\subsection*{Linear-parabolic law for etching along a buried channel}

\paragraph{Statement.}
A sacrificial layer of constant cross-section is etched from one open end. After time $t$ the etched length $L$, with $L(0)=0$, obeys
\begin{equation}
L^2+\frac{2D}{k}L=\frac{2Dc_{\mathrm b}}{N}\,t .
\label{eq:law}
\end{equation}
Here $D$ is the diffusion coefficient of the etchant, $c_{\mathrm b}$ its number density at the open end, $k$ the first-order rate constant (a velocity), and $N$ the number of etchant molecules consumed per unit volume of layer. A model with two slabs of width $a$ reproduces this law exactly at $L=a$ and $L=2a$.

\paragraph{Premises.}
$D$, $k$, $N$ and $c_{\mathrm b}$ are constant. Etchant moves by diffusion alone and reacts only at the flat end face. The transport is quasi-steady: at each instant the flux is uniform along the channel.

\paragraph{Two-slab model.}
While slab $j=1,2$ is consumed, the reacting face is held at the slab centre, $x_j=(j-\tfrac12)a$. The face concentration $s_j$ follows from equal diffusive and reactive fluxes:
\begin{equation}
\frac{D(c_{\mathrm b}-s_j)}{x_j}=ks_j
\quad\Rightarrow\quad
s_j=\frac{c_{\mathrm b}}{1+kx_j/D}.
\end{equation}
A slab holds $Na$ reaction events per unit area, so its removal takes
\begin{equation}
\tau_j=\frac{Na}{ks_j}=\frac{Na}{c_{\mathrm b}}\left(\frac1k+\frac{x_j}{D}\right).
\end{equation}
The removal times of one and two slabs are therefore
\begin{equation}
t_1=\frac{N}{c_{\mathrm b}}\left(\frac ak+\frac{a^2}{2D}\right),\qquad
t_2=\frac{N}{c_{\mathrm b}}\left(\frac{2a}{k}+\frac{2a^2}{D}\right).
\end{equation}
Multiplication by $2Dc_{\mathrm b}/N$ gives \eqref{eq:law} at $L=a$ and $L=2a$. A quadratic in $L$ that vanishes at $L=0$ is fixed by these two values, so two slabs determine both coefficients of the law.

\paragraph{Proof of the general law.}
With a continuously moving face, $x_j$ is replaced by $L$:
\begin{equation}
N\frac{dL}{dt}=\frac{c_{\mathrm b}}{1/k+L/D}.
\end{equation}
Separation and integration from $L=0$ give \eqref{eq:law}. Its positive root is
\begin{equation}
L=\frac Dk\left(\sqrt{1+\frac{2k^2c_{\mathrm b}t}{ND}}-1\right).
\label{eq:root}
\end{equation}
Hence $L\sim kc_{\mathrm b}t/N$ as $t\to0$, and $L\sim\sqrt{2Dc_{\mathrm b}t/N}$ as $t\to\infty$.

\paragraph{Numbers.}
For a model AlAs release layer in dilute HF, the assumed parameters are $N=$ 60 $\mathrm{nm^{-3}}$, $c_{\mathrm b}=$ 0.6 $\mathrm{nm^{-3}}$, $D=$ 1000 $\mu\mathrm{m^2/s}$ and $k=$ 100 $\mu\mathrm{m/s}$. The slab width is chosen as $a=$ 20 $\mu\mathrm m$. The last column inserts $t_j$ into \eqref{eq:root}.

\begin{center}
\begin{tabular}{cccccc}
$j$ & $x_j$ ($\mu$m) & $s_j/c_{\mathrm b}$ & $\tau_j$ (s) & $t_j$ (s) & $L(t_j)$ ($\mu$m)\\
\hline
1 & 10 & 0.500 & 40 & 40 & 20\\
2 & 30 & 0.250 & 80 & 120 & 40
\end{tabular}
\end{center}

\paragraph{Comparison.}
Within a slab the model flux is constant, so the model time is linear in $L$. At $L=(j-1+\theta)a$, with $0\le\theta\le1$, it exceeds the time from \eqref{eq:law} by
\begin{equation}
\Delta t=\frac{Na^2}{2Dc_{\mathrm b}}\,\theta(1-\theta).
\end{equation}
This difference vanishes at both slab boundaries and is largest at $\theta=\tfrac12$, where it equals 5 s for the parameters above. For $n$ slabs, $\sum_{j=1}^{n}(j-\tfrac12)=n^2/2$ extends the agreement to every boundary $L=na$. As $a\to0$, $\Delta t\to0$ and the model becomes the general law at all $L$.

The straight segments of the two-slab model lie below the curve of the general law within each slab and meet it at $L=a$ and $L=2a$. Plotted is the etched length against time for $N=$ 60 $\mathrm{nm^{-3}}$, $c_{\mathrm b}=$ 0.6 $\mathrm{nm^{-3}}$, $D=$ 1000 $\mu\mathrm{m^2/s}$, $k=$ 100 $\mu\mathrm{m/s}$ and $a=$ 20 $\mu\mathrm m$.

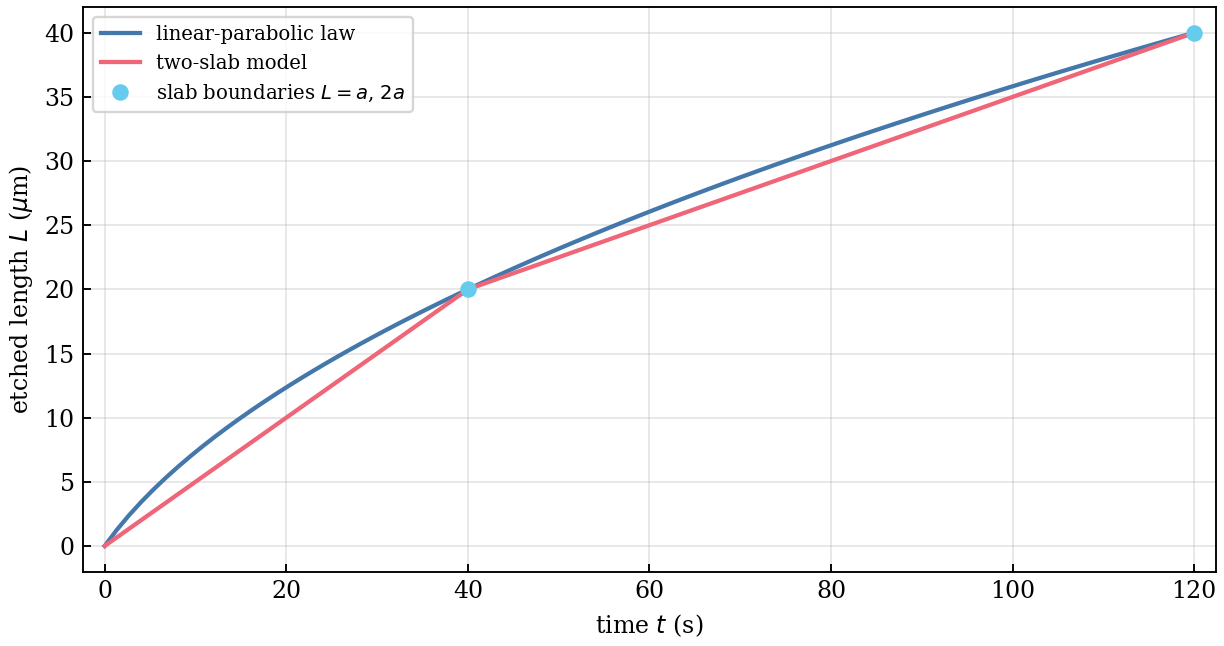

